## Appendix: Bond orders of the even linear polyene

### Conventions and result

A linear polyene has $N$ conjugated carbon atoms, numbered $1,\dots,N$ along the chain, with $N$ even. Each atom contributes one $\pi$ orbital and one electron. The Hückel premises are an orthonormal set of atomic orbitals, one Coulomb integral $\alpha$ for all atoms, one resonance integral $\beta<0$ for all neighbouring pairs, and zero coupling otherwise. The Hamiltonian matrix is then

$$H=\alpha\,\mathbf 1+\beta A,\qquad A_{rs}=\begin{cases}1,&|r-s|=1\\0,&\text{otherwise.}\end{cases}\tag{1}$$

An eigenvalue $x$ of $A$ belongs to the orbital energy $\alpha+\beta x$. Since $\beta<0$, the largest $x$ gives the lowest energy. For real normalised orbitals with coefficients $c_{jr}$ and occupation numbers $n_j$, the Coulson bond order is

$$p_{rs}=\sum_j n_j\,c_{jr}c_{js}.\tag{2}$$

It refers to the $\pi$ electrons; the $\sigma$ bond is not counted. In the ground state the $N/2$ lowest orbitals hold two electrons each. With the abbreviation $\theta=\pi/(N+1)$, the result to be proved for $1\le r\le N-1$ is

$$p_{r,r+1}=\frac{1}{N+1}\left[\csc\frac{\theta}{2}+(-1)^{r-1}\csc\frac{(2r+1)\theta}{2}\right].\tag{3}$$

For $N=2$ and $r=1$ the bracket is $2+1$ and the prefactor is $1/3$, so the bond order is 1, as two electrons in the bonding orbital of a two-atom system require.

### First derivation: summation over the occupied orbitals

**Orbitals.** The eigenvalue equation $Ac=xc$ reads, atom by atom,

$$c_{r-1}+c_{r+1}=x\,c_r,\qquad c_0=c_{N+1}=0,\tag{4}$$

where the two fictitious end coefficients express the missing neighbours of atoms $1$ and $N$. The trial form $c_r\propto\sin(r\varphi)$ satisfies the recurrence with $x=2\cos\varphi$, because $\sin((r-1)\varphi)+\sin((r+1)\varphi)=2\cos\varphi\,\sin(r\varphi)$. It vanishes at $r=0$. The condition at $r=N+1$ requires $\varphi=j\theta$ with integer $j$. The values $j=1,\dots,N$ give

$$x_j=2\cos(j\theta).\tag{5}$$

The cosine decreases strictly between $0$ and $\pi$, so these are $N$ different eigenvalues of an $N\times N$ matrix, and the set is complete.

**A cosine sum.** The normalisation and the bond order both need $\sum_j\cos(jx)$. From

$$2\sin\frac{x}{2}\cos(jx)=\sin\left(\left(j+\tfrac12\right)x\right)-\sin\left(\left(j-\tfrac12\right)x\right)$$

the sum over $j$ telescopes. For $\sin(x/2)\neq0$,

$$\sum_{j=1}^{n}\cos(jx)=\frac{\sin\left(\left(n+\frac12\right)x\right)}{2\sin(x/2)}-\frac12.\tag{6}$$

**Normalisation.** The squared norm of the unnormalised vector is

$$\sum_{r=1}^{N}\sin^2(jr\theta)=\frac N2-\frac12\sum_{r=1}^{N}\cos(2jr\theta).$$

In (6), with $x=2j\theta$ and $n=N$, the numerator is $\sin((2N+1)j\theta)=\sin(2\pi j-j\theta)=-\sin(j\theta)$. The cosine sum is therefore $-\frac12-\frac12=-1$, and the squared norm is $(N+1)/2$. The normalised coefficients are

$$c_{jr}=\sqrt{\frac{2}{N+1}}\,\sin(jr\theta).\tag{7}$$

**Bond order.** The occupied orbitals are $j=1,\dots,N/2$. Inserting (7) into (2) with $n_j=2$ gives

$$p_{r,r+1}=\frac{4}{N+1}\sum_{j=1}^{N/2}\sin(jr\theta)\sin(j(r+1)\theta).$$

The product of sines is half the difference of two cosines, so

$$p_{r,r+1}=\frac{2}{N+1}\sum_{j=1}^{N/2}\left[\cos(j\theta)-\cos(j(2r+1)\theta)\right].\tag{8}$$

Both sums follow from (6) with $n=N/2$, for which $n+\frac12=(N+1)/2$. In the first, $x=\theta$ and the numerator is $\sin(\pi/2)=1$. In the second, $x=(2r+1)\theta$ and the numerator is $\sin((2r+1)\pi/2)=(-1)^r$. The two constants $-\frac12$ cancel in the difference. Hence

$$p_{r,r+1}=\frac{2}{N+1}\left[\frac{1}{2\sin(\theta/2)}-\frac{(-1)^r}{2\sin((2r+1)\theta/2)}\right],$$

which is (3), since $-(-1)^r=(-1)^{r-1}$.

### Second derivation: the resolvent on the imaginary axis

This route uses determinants of chain fragments and one integral. The eigenvalues (5) and the coefficients (7) do not enter.

**Bond orders as a matrix sign.** Let $S$ be the diagonal matrix with elements $(-1)^r$. Because $A$ connects odd atoms with even atoms, $SAS=-A$, and the eigenvalues of $A$ occur in pairs $\pm x$. The determinants below show that zero is not an eigenvalue for even $N$. Thus $N/2$ eigenvalues are positive, and these belong to the occupied orbitals. The matrix of the $p_{rs}$ is twice the projector on their space:

$$P=\mathbf 1+\operatorname{sgn}A.\tag{9}$$

For real $x\ne0$ the substitution $y=|x|s$ proves $\operatorname{sgn}x=\frac2\pi\int_0^\infty x\,(x^2+y^2)^{-1}dy$. Applied to the symmetric matrix $A$, this gives for neighbouring atoms

$$p_{r,r+1}=\frac2\pi\int_0^\infty\left[A(A^2+y^2\mathbf 1)^{-1}\right]_{r,r+1}dy.\tag{10}$$

The integrand is contained in the resolvent, because

$$(iy\mathbf 1-A)^{-1}=-(A+iy\mathbf 1)(A^2+y^2\mathbf 1)^{-1}.\tag{11}$$

For real $y$ its real part is the negative of the matrix in (10).

**Resolvent element.** Let $D_n(z)$ be the determinant of $z\mathbf 1-A$ for a chain of $n$ atoms, with $D_0=1$. The element $(r,r+1)$ of the inverse is the cofactor of the position $(r+1,r)$ divided by $D_N$. Striking out row $r+1$ and column $r$ leaves a block triangular matrix. Its diagonal blocks are the fragment of the first $r-1$ atoms, the number $-1$, and the fragment of the last $N-r-1$ atoms. The cofactor sign $(-1)^{2r+1}$ cancels the minus sign of the middle block:

$$\left[(z\mathbf 1-A)^{-1}\right]_{r,r+1}=\frac{D_{r-1}(z)\,D_{N-r-1}(z)}{D_N(z)}.\tag{12}$$

**Fragment determinants.** Expansion along the last row gives $D_n=zD_{n-1}-D_{n-2}$, with $D_1=z$. For $z=iy$ set $D_n(iy)=i^nF_n(y)$. Then

$$F_n=yF_{n-1}+F_{n-2},\qquad F_0=1,\quad F_1=y.\tag{13}$$

At $y=0$ this gives $F_N=1$ for even $N$, so $\det A\neq0$ and the claim about zero eigenvalues is proved. With $y=2\sinh t$ the characteristic roots of (13) are $e^t$ and $-e^{-t}$, and the starting values fix

$$F_n=\frac{e^{(n+1)t}-(-1)^{n+1}e^{-(n+1)t}}{2\cosh t}=\begin{cases}\cosh((n+1)t)/\cosh t,&n\text{ even}\\ \sinh((n+1)t)/\cosh t,&n\text{ odd.}\end{cases}\tag{14}$$

The powers of $i$ in (12) combine to $i^{(r-1)+(N-r-1)-N}=i^{-2}=-1$. The resolvent element is real, and by (11) the integrand of (10) is $F_{r-1}F_{N-r-1}/F_N$.

**Reduction of the integral.** The substitution has $dy=2\cosh t\,dt$. For odd $r$ both fragments have an even number of atoms, and

$$\frac{F_{r-1}F_{N-r-1}}{F_N}\,2\cosh t=\frac{2\cosh(rt)\cosh((N-r)t)}{\cosh((N+1)t)}.$$

For even $r$ both fragments have an odd number of atoms, and hyperbolic sines replace the two cosines in the numerator. The addition theorems combine both cases into

$$p_{r,r+1}=\frac2\pi\int_0^\infty\frac{\cosh(Nt)+(-1)^{r-1}\cosh((N-2r)t)}{\cosh((N+1)t)}\,dt.\tag{15}$$

**The remaining integral.** For real $a$ and $b$ with $|a|<b$ let $J=\int_{-\infty}^{\infty}e^{at}/\cosh(bt)\,dt$. Integrate the same function around the rectangle between the real axis and the line $\operatorname{Im}t=\pi/b$. On the upper line the integrand is $-e^{i\pi a/b}$ times its value on the real axis, and the line is traversed backwards. The vertical sides vanish at infinity because $|a|<b$. The enclosed pole at $t=i\pi/(2b)$ has the residue $e^{i\pi a/(2b)}/(ib)$. Therefore

$$J\left(1+e^{i\pi a/b}\right)=\frac{2\pi}{b}e^{i\pi a/(2b)},\qquad J=\frac{\pi}{b}\sec\frac{\pi a}{2b}.$$

The even part of the integrand gives half of this on the positive axis:

$$\int_0^\infty\frac{\cosh(at)}{\cosh(bt)}\,dt=\frac{\pi}{2b}\sec\frac{\pi a}{2b}.\tag{16}$$

In (15), $b=N+1$, and both $a=N$ and $a=N-2r$ satisfy $|a|<b$. Thus

$$p_{r,r+1}=\frac{1}{N+1}\left[\sec\frac{N\theta}{2}+(-1)^{r-1}\sec\frac{(N-2r)\theta}{2}\right].$$

Since $(N+1)\theta/2=\pi/2$, the two angles are $\pi/2-\theta/2$ and $\pi/2-(2r+1)\theta/2$. The secants become the cosecants of (3), which completes the second proof.

### What each route assumes

Both routes rest on the premises of (1), on even $N$, and on double occupation of the $N/2$ lowest orbitals. They use these premises at different places.

**The orbital sum** uses equal Coulomb and resonance integrals to obtain the sine coefficients. The filling enters as the upper limit of (8). If the lowest $M$ orbitals are doubly occupied instead, (6) with $n=M$ gives

$$p_{r,r+1}=\frac{1}{N+1}\left[\frac{\sin((2M+1)\theta/2)}{\sin(\theta/2)}-\frac{\sin((2M+1)(2r+1)\theta/2)}{\sin((2r+1)\theta/2)}\right].\tag{17}$$

Half filling, $M=N/2$, turns the numerators into $1$ and $(-1)^r$.

**The resolvent integral** uses half filling from the start, because (9) places the boundary between occupied and empty orbitals at $x=0$. Equal resonance integrals enter later, in (12)–(14). If the bond between atoms $r$ and $r+1$ has the resonance integral $b_r\beta$ with $b_r>0$, the middle block of the cofactor becomes $-b_r$ and the recursion becomes $F_n=yF_{n-1}+b_{n-1}^2F_{n-2}$. Then

$$p_{r,r+1}=\frac2\pi\int_0^\infty\frac{b_r\,F^{\rm left}_{r-1}(y)\,F^{\rm right}_{N-r-1}(y)}{F_N(y)}\,dy,\tag{18}$$

where the left and right factors belong to the fragments that remain when atoms $r$ and $r+1$ are removed. At $y=0$ the recursion gives $F_N=b_1^2b_3^2\cdots b_{N-1}^2>0$, so zero is again no eigenvalue. All factors are positive for $y>0$, hence every neighbour bond order is positive for any choice of positive $b_r$.

### Alternation and the long chain

The first term of (3) is the same for all bonds. The second is positive for odd $r$ and negative for even $r$, so the orders alternate from one end to the other. Replacing $r$ by $N-r$ changes the angle $(2r+1)\theta/2$ into its supplement and leaves the sign unchanged; the pattern is symmetric about the middle. From $r=1$ to $r=N/2$ the angle rises to $\pi/2$ and its cosecant falls. The orders of odd bonds therefore decrease towards the middle, and those of even bonds increase.

For fixed $r$ and $N\to\infty$, the limit $u/\sin u\to1$ gives

$$p_{r,r+1}\to\frac2\pi\left[1+\frac{(-1)^{r-1}}{2r+1}\right].\tag{19}$$

The terminal bond tends to $8/(3\pi)$, which is 0.849. For a bond whose distance from both ends grows without limit, take $r\le N/2$ by symmetry. The inequality $\sin u\ge2u/\pi$ on $[0,\pi/2]$ bounds the second term of (3) in magnitude by $1/(2r+1)$. This term vanishes in the limit, and the bond order tends to $2/\pi$, which is 0.637.

The bond order $p_{r,r+1}$ from (3) is plotted against the bond number $r$ for a chain of 24 atoms; the points are the bonds, and the curves continue (3) between them with the sign of its second term held fixed. The odd bonds lie above $2/\pi$ and the even bonds below it. The alternation is strongest at the two ends and weakest in the middle, where it is still visible at this chain length.

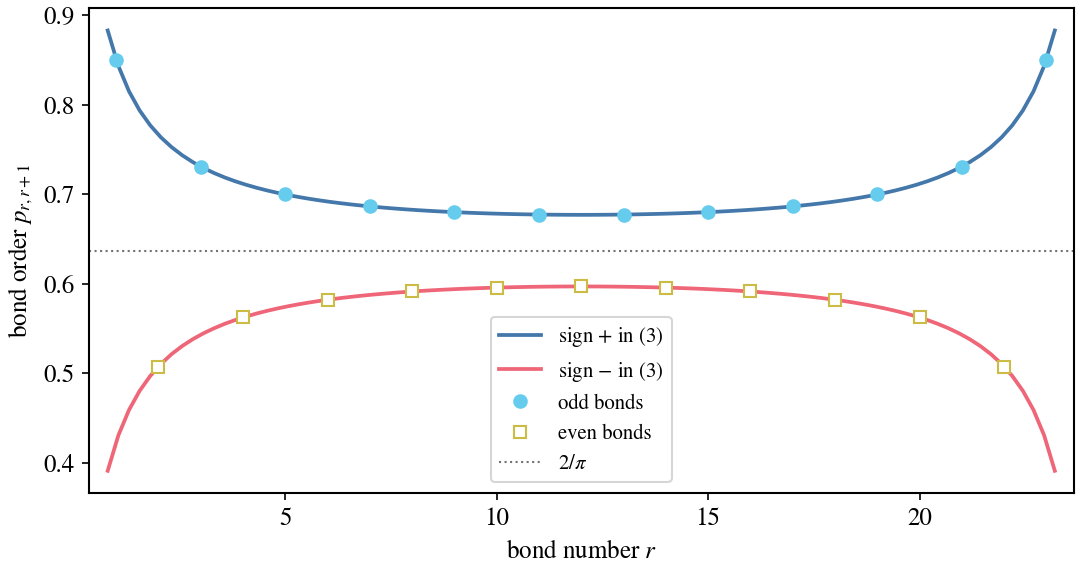

### Octatetraene

For octatetraene, $N=8$ and $\theta/2=\pi/18$. Symmetry leaves four different bonds. To translate orders into lengths, the model assumes the linear relation $d=d_0-\kappa p$ with assumed parameters $d_0=$ 1.52 Å and $\kappa=$ 0.18 Å. The orders are those for equal $\beta$, and $\beta$ is not readjusted to the lengths.

| Bonds | $p$ for $N=8$ | $p$ from (19) | Model length / Å |
|---|---|---|---|
| 1–2, 7–8 | 0.862 | 0.849 | 1.365 |
| 2–3, 6–7 | 0.495 | 0.509 | 1.431 |
| 3–4, 5–6 | 0.758 | 0.728 | 1.384 |
| 4–5 | 0.529 | 0.566 | 1.425 |

The order of the values is $p_{12}>p_{34}>p_{45}>p_{23}$. Any relation in which the length decreases strictly with the bond order gives $d_{12}<d_{34}<d_{45}<d_{23}$. The terminal bonds are the shortest, their neighbours are the longest, and the contrast between adjacent bonds diminishes towards the middle. With the assumed linear relation the adjacent lengths differ by 0.066 Å at the end of the chain and by 0.041 Å at its centre.

The total $\pi$ energy checks the sum of the orders. From (1) and (2) it is $N\alpha+2\beta\sum_rp_{r,r+1}$. From (5) and (6) it is $N\alpha+2\beta[\csc(\theta/2)-1]$. Hence

$$\sum_{r=1}^{N-1}p_{r,r+1}=\csc\frac{\theta}{2}-1.\tag{20}$$

For octatetraene the seven bond orders add up to 4.76, and the right side of (20) is 4.76.